\section*{Curvature law and first edge on an etched resist shoulder}

\subsection*{Statement}

A smooth convex profile is etched at a normal rate $R$ that depends on surface orientation alone. At fixed orientation $\theta$ its radius of curvature changes linearly in time,
\begin{equation}
\rho(\theta,t)=\rho_0(\theta)-\bigl[R(\theta)+R''(\theta)\bigr]\,t ,
\label{law}
\end{equation}
and a sharp edge begins to form at
\begin{equation}
t^*=\min_{R+R''>0}\;\frac{\rho_0(\theta)}{R(\theta)+R''(\theta)} .
\label{tstar}
\end{equation}
If $R+R''\le 0$ at every orientation of the profile, no radius shrinks to zero. For a rounded cavity that grows into the solid, the rate term changes sign:
\begin{equation}
\rho(\theta,t)=\rho_0(\theta)+\bigl[R(\theta)+R''(\theta)\bigr]\,t .
\label{cavity}
\end{equation}

\textbf{Conventions.} The profile is uniform along the resist line, so the problem is two-dimensional, with $x$ pointing right and $z$ up. The unit normal points from the solid into the gas,
\begin{equation}
\mathbf n(\theta)=(\sin\theta,\cos\theta),\qquad
\boldsymbol\tau(\theta)=\frac{d\mathbf n}{d\theta}=(\cos\theta,-\sin\theta).
\end{equation}
The shoulder joins a flat top, $\theta=0$, to a vertical sidewall on the right, $\theta=\pi/2$. Primes denote derivatives with respect to $\theta$ in radians. The rate $R\ge 0$ is the speed of recession along $-\mathbf n$, and $\rho>0$ is the radius of curvature in the plane of the profile. An edge is said to begin when $\rho$ first reaches zero.

\textbf{Premises.} $R$ is twice differentiable over the orientations present, and $\rho_0$ is continuous and positive on the shoulder. Redeposition and reflected ions are left out. The top and the sidewall are long enough to adjoin the shoulder throughout the times considered.

\subsection*{The shoulder under Ar$^+$ bombardment}

A collimated Ar$^+$ beam travels straight down. Its flux through a plane perpendicular to the beam is $J$, so a surface element receives $J\cos\theta$ per unit area. The volume of resist removed per ion is assumed to be $v_0(1+a\sin^2\theta)$. With $R_0=Jv_0$,
\begin{equation}
R(\theta)=R_0\cos\theta\,(1+a\sin^2\theta),\qquad
R+R''=2aR_0\cos 3\theta .
\label{model}
\end{equation}
For a circular shoulder of initial radius $r$ the first edge therefore begins at the junction with the flat top,
\begin{equation}
t^*=\frac{r}{2aR_0},\qquad \theta^*=0 .
\label{base}
\end{equation}

The reference case has the given values $J=10$ ions nm$^{-2}$ s$^{-1}$ and $r=200$ nm, and the assumed values $v_0=0.03$ nm$^3$ and $a=2$. Then $R_0=0.300$ nm/s and $t^*=167$ s. By that time the top has lost a thickness $R_0t^*=r/(2a)=50$ nm. These times belong to the model, since $v_0$ and $a$ are assumed.

After $t^*$ the flat top meets the remaining shoulder at an edge. The normal jumps there from $0$ to $\theta_s$, where $c=\cos\theta_s$ satisfies
\begin{equation}
(1+c)(2c^2-1)=\frac{2t^*}{t},\qquad t>t^* .
\label{jump}
\end{equation}

\subsection*{Proofs}

\textbf{Curvature law.} Describe the initial shoulder by its orientation, $\mathbf x_0(\theta)$. Since $\rho_0$ is arc length per unit angle, $d\mathbf x_0/d\theta=\rho_0\boldsymbol\tau$. Consider the moving curve
\begin{equation}
\mathbf x(\theta,t)=\mathbf x_0(\theta)-t\,\bigl[R(\theta)\,\mathbf n+R'(\theta)\,\boldsymbol\tau\bigr].
\label{curve}
\end{equation}
Because $\mathbf n'=\boldsymbol\tau$ and $\boldsymbol\tau'=-\mathbf n$, the terms in $R'\mathbf n$ cancel on differentiation:
\begin{equation}
\frac{\partial\mathbf x}{\partial\theta}
=\bigl[\rho_0-(R+R'')t\bigr]\boldsymbol\tau .
\label{tangent}
\end{equation}
The tangent at label $\theta$ is still $\boldsymbol\tau(\theta)$, so the normal is still $\mathbf n(\theta)$. The normal velocity is $\mathbf n\cdot\partial\mathbf x/\partial t=-R(\theta)$, as the etch law demands. The curve therefore solves the etching problem, and the bracket in (\ref{tangent}) is its radius of curvature. This proves (\ref{law}).

The ends of the shoulder stay on the receding planes of the top and the sidewall, because the term in $R'$ moves them along those planes. While $\rho>0$, the horizontal coordinate increases with $\theta$ at the rate $\rho\cos\theta$, so the shoulder does not cross itself.

\textbf{First edge.} At each orientation $\rho$ is linear in $t$ and starts positive. It reaches zero at a positive time if and only if $R+R''>0$, and that time is $\rho_0/(R+R'')$. The earliest of these times is (\ref{tstar}).

\textbf{Cavity.} On a concave profile the normal turns the other way along the curve, so $d\mathbf x_0/d\theta=-\rho_0\boldsymbol\tau$. The displacement in (\ref{curve}) is unchanged, hence
\begin{equation}
\frac{\partial\mathbf x}{\partial\theta}
=-\bigl[\rho_0+(R+R'')t\bigr]\boldsymbol\tau ,
\end{equation}
which is (\ref{cavity}).

\textbf{Rate of the model.} From $\cos\theta\sin^2\theta=(\cos\theta-\cos3\theta)/4$,
\begin{equation}
R=R_0\Bigl[\Bigl(1+\frac a4\Bigr)\cos\theta-\frac a4\cos3\theta\Bigr].
\end{equation}
The operation $R+R''$ multiplies $\cos m\theta$ by $1-m^2$. It removes $\cos\theta$ and multiplies $\cos3\theta$ by $-8$, which gives (\ref{model}). On $0\le\theta\le\pi/2$ the largest value of $\cos3\theta$ is 1, at $\theta=0$, and (\ref{base}) follows.

\textbf{Opening of the edge.} After $t^*$, formula (\ref{curve}) gives $\rho<0$ near $\theta=0$, and the curve folds back above the top plane. The remaining solid lies below both the top plane and the steep branch, so the fold is discarded. The steep branch starts where the curve returns to the height of the top:
\begin{equation}
\int_0^{\theta_s}\bigl(r-2aR_0t\cos3\theta\bigr)\sin\theta\,d\theta=0 .
\end{equation}
The two parts of the integral are
\begin{equation}
\int_0^{\theta_s}\sin\theta\,d\theta=1-c,\qquad
\int_0^{\theta_s}\cos3\theta\sin\theta\,d\theta=\tfrac12(1-c^2)(2c^2-1).
\end{equation}
Division by $1-c$ and use of $r=2aR_0t^*$ give (\ref{jump}). Its left side increases with $c$ for $c>1/\sqrt2$, from 0 to 2 at $c=1$. Thus $\theta_s$ grows from zero at $t^*$ and stays below $45^\circ$.

\subsection*{Question of response}

One condition of the reference case is changed at a time. Does the first edge come earlier or later, by how much, and at which orientation does it begin?

\subsubsection*{1. The ion flux is doubled}

\emph{Reasoning.} Every rate is proportional to $J$, so the profile passes through the same shapes at twice the pace. The edge comes earlier and begins at the same place, after the same loss of thickness.

\emph{Calculation.} For $J=20$ ions nm$^{-2}$ s$^{-1}$, equation (\ref{base}) gives $t^*=83.3$ s. A fixed process time of 250 s also shows the change in the edge itself. By (\ref{jump}), the jump in orientation is 23.0$^\circ$ at the reference flux and 34.3$^\circ$ at the doubled flux.

\subsubsection*{2. The shoulder is rounder at the start}

\emph{Reasoning.} The rate at which the radius shrinks does not contain the radius. A larger initial radius takes proportionally longer to use up, so the edge comes later.

\emph{Calculation.} Raising $r$ from 200 nm to 300 nm gives $t^*=250$ s. The top then loses $r/(2a)=75$ nm before the edge begins.

\subsubsection*{3. Oblique ions remove more resist}

\emph{Reasoning.} The vertical speed of descent is $R/\cos\theta=R_0(1+a\sin^2\theta)$. The sloping shoulder descends faster than the top, and $a$ sets the difference. A larger $a$ at unchanged $v_0$ sharpens the junction sooner.

\emph{Calculation.} If the assumed $a$ is raised from 2 to 3, then $t^*=111$ s. The time varies as $1/a$, not as $1/(1+a)$: the removal at normal incidence shifts the profile without sharpening it.

\subsubsection*{4. Uniform removal is added}

Let a second process remove resist at the same normal rate $G$ at every orientation, and let the two rates add.

\emph{Reasoning.} Uniform removal from a convex arc moves it toward its centre of curvature, so its radius decreases by $Gt$. The edge comes earlier.

\emph{Calculation.} The constant $G$ has no derivative, and
\begin{equation}
R+R''=2aR_0\cos3\theta+G,\qquad t^*=\frac{r}{2aR_0+G}.
\end{equation}
With an assumed $G=0.2$ nm/s, $t^*=143$ s. The edge still begins at $\theta=0$.

\subsubsection*{5. Directional removal with a constant volume per ion is added}

Now the added rate is $C\cos\theta$, as for a second vertical beam whose ions each remove the same volume at every angle.

\emph{Reasoning.} This rate lowers every part of the profile at the same vertical speed $C$. The whole shape is translated, and translation sharpens nothing. The time should not change, although more resist is lost.

\emph{Calculation.} Since $C\cos\theta+(C\cos\theta)''=0$, equation (\ref{tstar}) again gives $t^*=167$ s for any $C\ge0$. With $C$ equal to the rate $G$ of case 4, the top loses $(R_0+C)t^*=83.3$ nm by then, compared with 50 nm in the reference case.

\subsubsection*{6. The beam is tilted toward the shoulder}

The beam comes from the upper right at an angle $\psi$ to the vertical, with the flux through a plane perpendicular to it unchanged.

\emph{Reasoning.} The rate depends on the angle between surface normal and beam. Tilting the beam shifts the whole rate curve along the orientation axis. A circular arc has the same radius at each orientation, so the edge should move while its time stays the same.

\emph{Calculation.} Replacing $\theta$ by $\theta-\psi$ in (\ref{model}) gives
\begin{equation}
R+R''=2aR_0\cos3(\theta-\psi).
\end{equation}
For $\psi=20^\circ$ the maximum lies inside the shoulder, at $\theta=\psi$. Hence $t^*=167$ s and $\theta^*=20^\circ$.

\subsubsection*{7. The removed volume vanishes at grazing incidence}

Let the assumed volume per ion be $v_0[1+a\sin^2\theta-(1+a)\sin^4\theta]$, which is zero at $\theta=\pi/2$.

\emph{Reasoning.} The new term is of fourth order at $\theta=0$, so it leaves $R+R''$ unchanged there. The edge at the top would still begin at the reference time. The steepest part of the shoulder now descends slowly, however, and the faster part above it can close in on it. A second place for an edge appears. The first edge can come earlier, but not later.

\emph{Calculation.} Using $\cos\theta\sin^4\theta=(2\cos\theta-3\cos3\theta+\cos5\theta)/16$,
\begin{equation}
S(\theta)=\frac{R+R''}{R_0}
=\frac{a-3}{2}\cos3\theta+\frac{3(1+a)}{2}\cos5\theta .
\end{equation}
With $w=\cos^2\theta$, its derivative is
\begin{equation}
S'=-6\sin\theta\,\bigl[20(1+a)w^2-(14a+18)w+a+2\bigr].
\end{equation}
The bracket is positive at $w=0$ and $w=1$. For the present $a$ it has two zeros between them, so $S$ has one maximum at $\theta=0$ and another at the smaller zero,
\begin{equation}
w=\frac{7a+9-\sqrt{29a^2+66a+41}}{20(1+a)} .
\end{equation}
This lies at $\theta=71.6^\circ$, where $S=4.91$. At the top $S=2a=4$, which is smaller. The first edge therefore begins on the steep part, at $t^*=r/(R_0S)=136$ s.

A second peak, higher than the value at the top, appears on the steep part of the shoulder when grazing ions remove nothing. The curves show $(R+R'')/R_0$ against orientation for this case and for the reference law, both with $a=2$. The reference curve falls from its maximum at $\theta=0$ and is negative on the steep part, where the radius grows instead of shrinking.

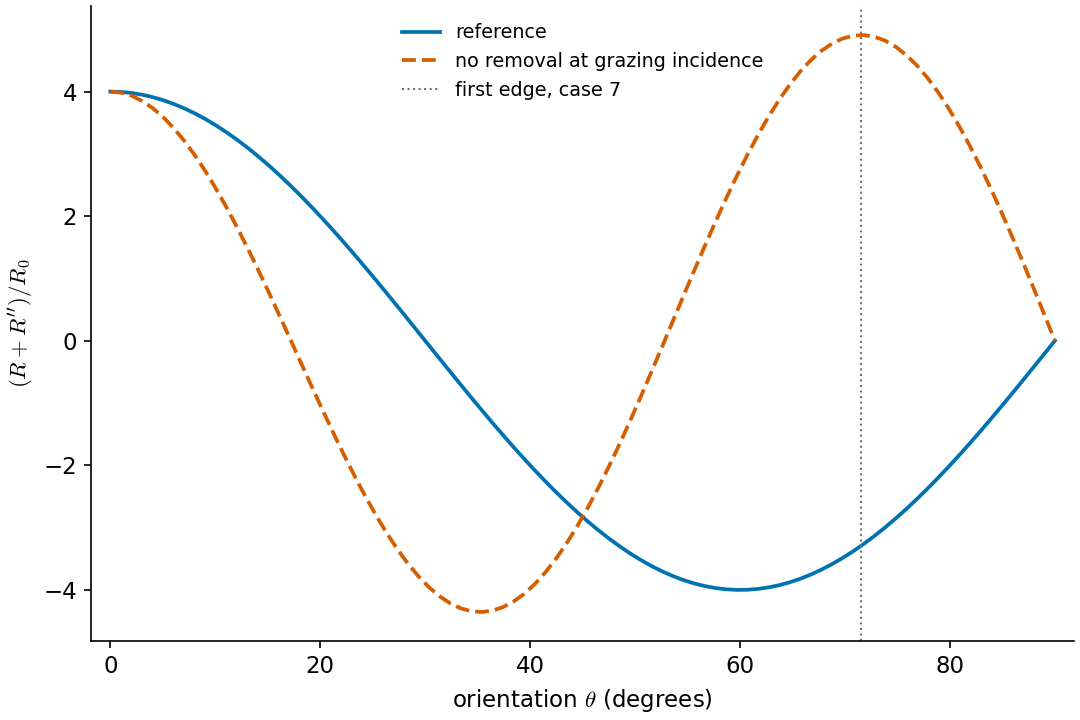

\subsubsection*{8. The convex shoulder becomes a rounded trench corner}

Take the bottom corner of an open resist trench, a concave circular arc of the same radius $r$ between floor and vertical sidewall. The beam reaches the whole arc.

\emph{Reasoning.} The sign of the rate term is reversed. Orientations that sharpened on the shoulder now become blunter, and the others sharpen. The edge must leave $\theta=0$. Since $\cos3\theta$ reaches both $+1$ and $-1$ on the arc, the time should stay the same.

\emph{Calculation.} Equation (\ref{cavity}) gives $\rho=r+2aR_0t\cos3\theta$. The fastest decrease is at $\theta=60^\circ$, and $t^*=r/(2aR_0)=167$ s.

Uniform removal now has the opposite effect. It enlarges the radius of the cavity, so that for $G<2aR_0$
\begin{equation}
t^*=\frac{r}{2aR_0-G}.
\end{equation}
With $G=0.2$ nm/s the edge is delayed to 200 s. For $G\ge2aR_0$ no radius on the arc reaches zero.

\subsection*{Summary of responses}

\begin{center}
\begin{tabular}{lccc}
\hline
Condition & $t^*$ (s) & $t^*$/reference & $\theta^*$ \\
\hline
Reference shoulder & 167 & 1 & $0^\circ$ \\
1. Flux doubled & 83.3 & 0.500 & $0^\circ$ \\
2. Larger initial radius & 250 & 1.50 & $0^\circ$ \\
3. Larger $a$ & 111 & 0.667 & $0^\circ$ \\
4. Uniform rate $G$ added & 143 & 0.857 & $0^\circ$ \\
5. Rate $C\cos\theta$ added & 167 & 1 & $0^\circ$ \\
6. Beam tilted & 167 & 1 & $20^\circ$ \\
7. No removal at grazing incidence & 136 & 0.815 & $71.6^\circ$ \\
8. Trench corner & 167 & 1 & $60^\circ$ \\
8. Trench corner with $G$ & 200 & 1.20 & $60^\circ$ \\
\hline
\end{tabular}
\end{center}